\section*{Model and conventions}

Mixed crystal $AB_{1-x}C_x$ of the ZnSe$_{1-x}$S$_x$ kind: $A=$ Zn, $B=$ Se, $C=$ S. Undamped, isotropic, long-wavelength relative permittivity:
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty+\frac{(1-x)S_B}{\omega_B^2-\omega^2}+\frac{xS_C}{\omega_C^2-\omega^2},\qquad S_B,S_C,\varepsilon_\infty>0 .
\label{eq:eps}
\end{equation}

\begin{itemize}
\item $\varepsilon_\infty$, $\omega_B$, $\omega_C$, $S_B$, $S_C$ do not depend on $x$.
\item Frequencies are quoted as wavenumbers in cm$^{-1}$, strengths $S$ in cm$^{-2}$.
\item TO frequencies are the poles of $\varepsilon$, LO frequencies its zeros.
\item The \emph{impurity pair} is the TO and the LO that merge at $\omega_C$ as $x\to0$.
\item Pure host: $\varepsilon_h(\omega)=\varepsilon_\infty+S_B/(\omega_B^2-\omega^2)$, with its zero at $\omega_{LB}$, where $\omega_{LB}^2=\omega_B^2+S_B/\varepsilon_\infty$. The host reststrahlen band is $\omega_B<\omega<\omega_{LB}$.
\end{itemize}

Normal-incidence reflectivity of a half-space in vacuum:
\begin{equation}
R=\left|\frac{\sqrt{\varepsilon}-1}{\sqrt{\varepsilon}+1}\right|^2 .
\label{eq:R}
\end{equation}
For $\varepsilon<0$ the root is imaginary and $R=1$. For finite $\varepsilon>0$, $R<1$.

Assumed model parameters: $\omega_B=200$ cm$^{-1}$, $\omega_{LB}=250$ cm$^{-1}$, $\varepsilon_\infty=6$, $S_C=200000$ cm$^{-2}$. Hence $S_B=\varepsilon_\infty(\omega_{LB}^2-\omega_B^2)=1.35 \times 10^{5}$ cm$^{-2}$. All numbers below belong to this model, as does the position of $\omega_C$ relative to the host band.

\section*{Exercise}

At $x=0.01$ the reflectivity has a dip inside the host band. Its low-frequency edge, where $R$ first leaves 1, is given as $\omega_d=230$ cm$^{-1}$. Find the impurity TO frequency $\omega_C$.

\section*{Attempt (wrong)}

\begin{enumerate}
\item At $\omega_d$ total reflection ends, so $\varepsilon(\omega_d)=0$: an LO frequency.
\item The dip comes from the impurity. Assign it to a separate impurity band, with its own TO below its own LO and with background $\varepsilon_\infty$:
\begin{equation}
0=\varepsilon_\infty+\frac{xS_C}{\omega_C'^2-\omega_d^2}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
\item Solve for the TO frequency:
\begin{equation}
\omega_C'=\sqrt{\omega_d^2-\frac{xS_C}{\varepsilon_\infty}}=229.27\ \mathrm{cm^{-1}}\qquad\text{(wrong)}.
\label{eq:wronganswer}
\end{equation}
\end{enumerate}

\section*{Symptom}

Put $\omega_C'$ back into the full permittivity \eqref{eq:eps}. By \eqref{eq:wrong} the first and third terms cancel at $\omega_d$, which leaves
\begin{equation}
\varepsilon(\omega_d)=\frac{(1-x)S_B}{\omega_B^2-\omega_d^2}=-10.4\neq0 .
\label{eq:symptom}
\end{equation}
So $\varepsilon<0$ and $R=1$ on both sides of $\omega_d$: no dip starts there.

Where would the dip be? Between poles $\varepsilon$ rises with frequency:
\begin{equation}
\frac{d\varepsilon}{d(\omega^2)}=\frac{(1-x)S_B}{(\omega_B^2-\omega^2)^2}+\frac{xS_C}{(\omega_C^2-\omega^2)^2}>0 .
\label{eq:mono}
\end{equation}
With the pole at $\omega_C'$, $\varepsilon$ climbs from $-\infty$ just above $\omega_B$ to $+\infty$ just below $\omega_C'$. The dip then ends at $\omega_C'$, below the reading that should mark its start.

\section*{Faulty line}

Equation \eqref{eq:wrong}. Step 1 is sound: $\omega_d$ is an LO frequency. But an LO frequency is a zero of the \emph{total} permittivity. The separate band drops the host term, and at $\omega_d$ that term makes the background negative. This reverses the order of TO and LO.

\section*{Mended derivation}

\textbf{Zero condition.} Collect everything except the impurity term:
\begin{equation}
\varepsilon_x(\omega)=\varepsilon_\infty+\frac{(1-x)S_B}{\omega_B^2-\omega^2},\qquad \varepsilon_{x=0}=\varepsilon_h .
\end{equation}
Then $\varepsilon(\omega_L)=0$ gives
\begin{equation}
\omega_L^2-\omega_C^2=\frac{xS_C}{\varepsilon_x(\omega_L)} .
\label{eq:zero}
\end{equation}

\textbf{Dilute limit.} Let $u=\omega_L^2$ and write \eqref{eq:zero} as
\begin{equation}
G(u,x)=(u-\omega_C^2)\,\varepsilon_x-xS_C=0 .
\end{equation}
At $x=0$, $u=\omega_C^2$ is a solution, and there $\partial G/\partial u=\varepsilon_h(\omega_C)$. If $\omega_C\neq\omega_B$ and $\omega_C\neq\omega_{LB}$, this is finite and non-zero. The implicit function theorem then gives one branch through this point, with $du/dx=S_C/\varepsilon_h(\omega_C)$ at $x=0$. With $\omega_T=\omega_C$,
\begin{equation}
\boxed{\;\omega_L^2-\omega_T^2=\frac{xS_C}{\varepsilon_h(\omega_C)}+O(x^2)\;}
\label{eq:result}
\end{equation}

\textbf{Sign.} The host permittivity factorises:
\begin{equation}
\varepsilon_h(\omega)=\varepsilon_\infty\,\frac{\omega_{LB}^2-\omega^2}{\omega_B^2-\omega^2},
\end{equation}
which is negative for $\omega_B<\omega<\omega_{LB}$ and positive outside.

\begin{itemize}
\item \emph{$\omega_C$ outside the host band.} LO lies above TO, and the pair closes linearly in $x$. Between them $\varepsilon<0$: a separate impurity band beside the host band, which is two-mode behaviour at the dilute end. For an assumed $\omega_C=300$ cm$^{-1}$, $\varepsilon_h(\omega_C)=3.30$, and the leading term of \eqref{eq:result} puts the LO 1.01 cm$^{-1}$ above the TO at $x=0.01$.
\item \emph{$\omega_C$ inside the host band.} LO lies below TO: an inverted pair. By \eqref{eq:mono}, $\varepsilon$ rises from 0 at $\omega_L$ to $+\infty$ at $\omega_C$. The interval between them is a window with $\varepsilon>0$, cut into the host band. The dip in $R$ fills this window: its lower edge is the LO, its upper edge the TO, and $R=0$ where $\varepsilon=1$.
\end{itemize}

\textbf{Answer to the exercise.} Set $\omega_L=\omega_d$ in \eqref{eq:zero}, which holds at finite $x$ within the model. The background is $\varepsilon_x(\omega_d)=-4.36$, so
\begin{equation}
\omega_C=\sqrt{\omega_d^2-\frac{xS_C}{\varepsilon_x(\omega_d)}}=230.99\ \mathrm{cm^{-1}} .
\label{eq:answer}
\end{equation}
The TO lies above $\omega_d$, and the window is 0.99 cm$^{-1}$ wide. With this $\omega_C$, the leading term of \eqref{eq:result} gives a width of 1.06 cm$^{-1}$.

\section*{Size of the error}

For the ZnSe$_{1-x}$S$_x$-type model at $x=0.01$:

\begin{center}
\begin{tabular}{lcc}
 & separate band (wrong) & full permittivity \\
\hline
impurity TO (cm$^{-1}$) & 229.27 & 230.99 \\
TO relative to $\omega_d$ (cm$^{-1}$) & $-0.73$ & $+0.99$ \\
\end{tabular}
\end{center}

The wrong assignment puts the TO too low by
\begin{equation}
\omega_C-\omega_C'=1.72\ \mathrm{cm^{-1}},
\end{equation}
which is 1.73 times the width of the window itself. To first order in $x$ the error is
\begin{equation}
\omega_C-\omega_C'\simeq\frac{xS_C}{2\omega_d}\left(\frac{1}{\varepsilon_\infty}+\frac{1}{|\varepsilon_h(\omega_d)|}\right).
\label{eq:error}
\end{equation}
Both terms are positive. Error and window width are both linear in $x$ at leading order, so their ratio tends to a non-zero constant: dilution does not cure the wrong assignment.

The effect of dilution on the error is seen by plotting the TO frequencies from \eqref{eq:answer} and \eqref{eq:wronganswer} against $x$, with the LO held at $\omega_d=230$ cm$^{-1}$ and the other model parameters unchanged. The full permittivity puts the TO above $\omega_d$, the separate band puts it below, and both curves run almost linearly into $\omega_d$ as $x\to0$. The gap between the curves is the error, and it closes only together with the window, the gap between $\omega_d$ and the upper curve.

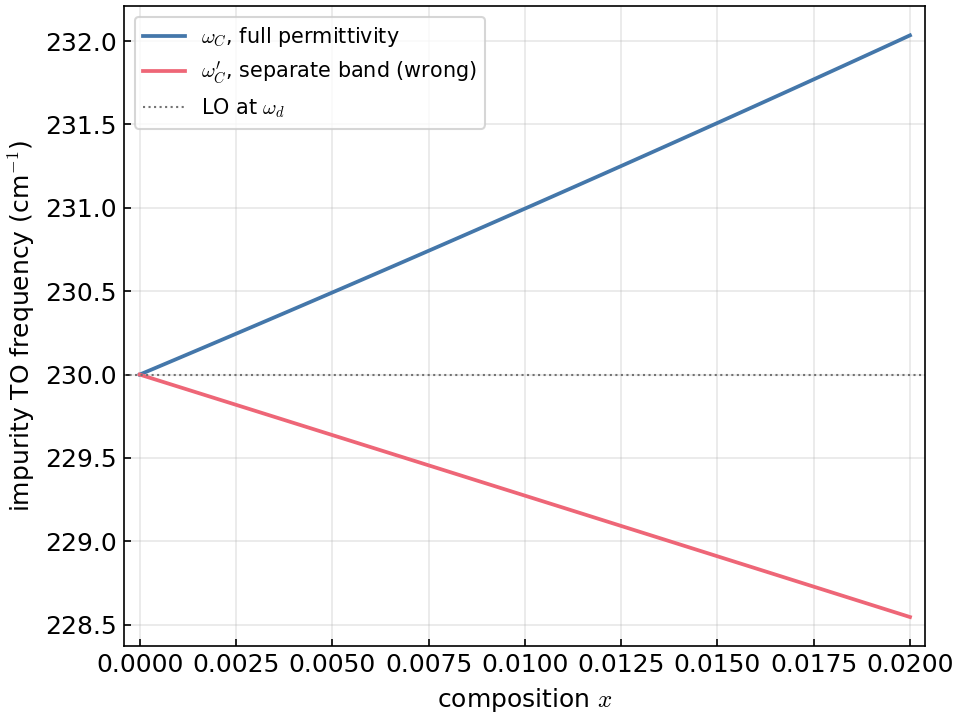

